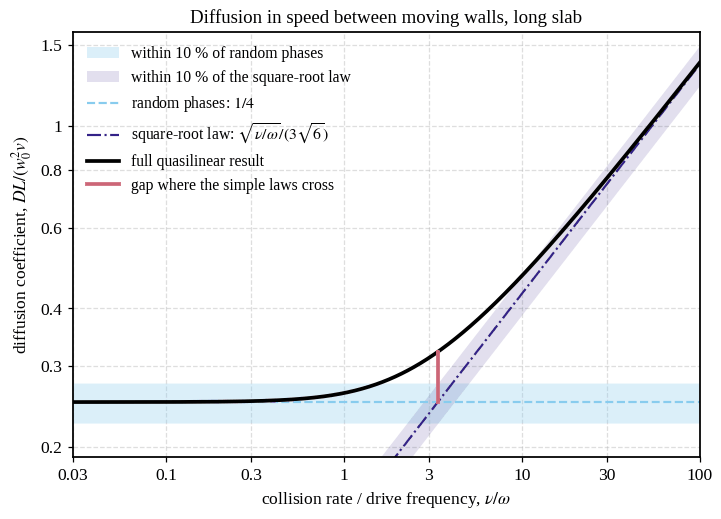

The graph has logarithmic axes. Across runs the collision rate $\nu$ divided by the drive frequency $\omega$, from 0.03 to 100. Upwards runs $DL/(w_0^2 v)$, a scaled diffusion coefficient: $D$ measures how quickly electrons of speed $v$ spread in speed between two walls a distance $L$ apart, which oscillate together with peak velocity $w_0$.

A solid black curve shows the full quasilinear result for a long slab. It starts flat at 0.25, bends gently upwards near $\nu/\omega = 1$, and climbs to almost 1.4 at the right edge. It never dips below either of two simple laws. A dashed light-blue horizontal line marks $1/4$; a dash-dotted dark-blue line rises as $\sqrt{\nu/\omega}/(3\sqrt{6})$. Each lies in a shaded band of ±10 %. The black curve leaves the horizontal band at about 1.6 and enters the rising one at between 9 and 10. A short red vertical line, where the simple laws cross near 3.4, joins their common value, 0.25, to the black curve at about 0.32. Nowhere else does the curve stand so far above the higher of the two laws.

So, to within 10 %:

- **$\nu/\omega$ below about 1.6:** use $1/4$.
- **$\nu/\omega$ above about 10:** use the square-root law.
- **Between them:** use the full result. For a rough value, take the higher law; at worst, at the red line, the full result is $0.32/0.25 \approx 1.3$ times as large.

The constant law treats successive wall kicks as having random phases. The rise comes from memory: a collision changes an electron's direction but not its position. An electron scattered near a wall can return at nearly the same wall phase and receive a similar kick. Frequent collisions make such returns common.

These ranges test the simple laws against quasilinear theory, which can itself fail when collisions are too rare to interrupt trapping by the wall motion. The model also omits the electric field of displaced charge, so the rise should not be carried over to a real discharge.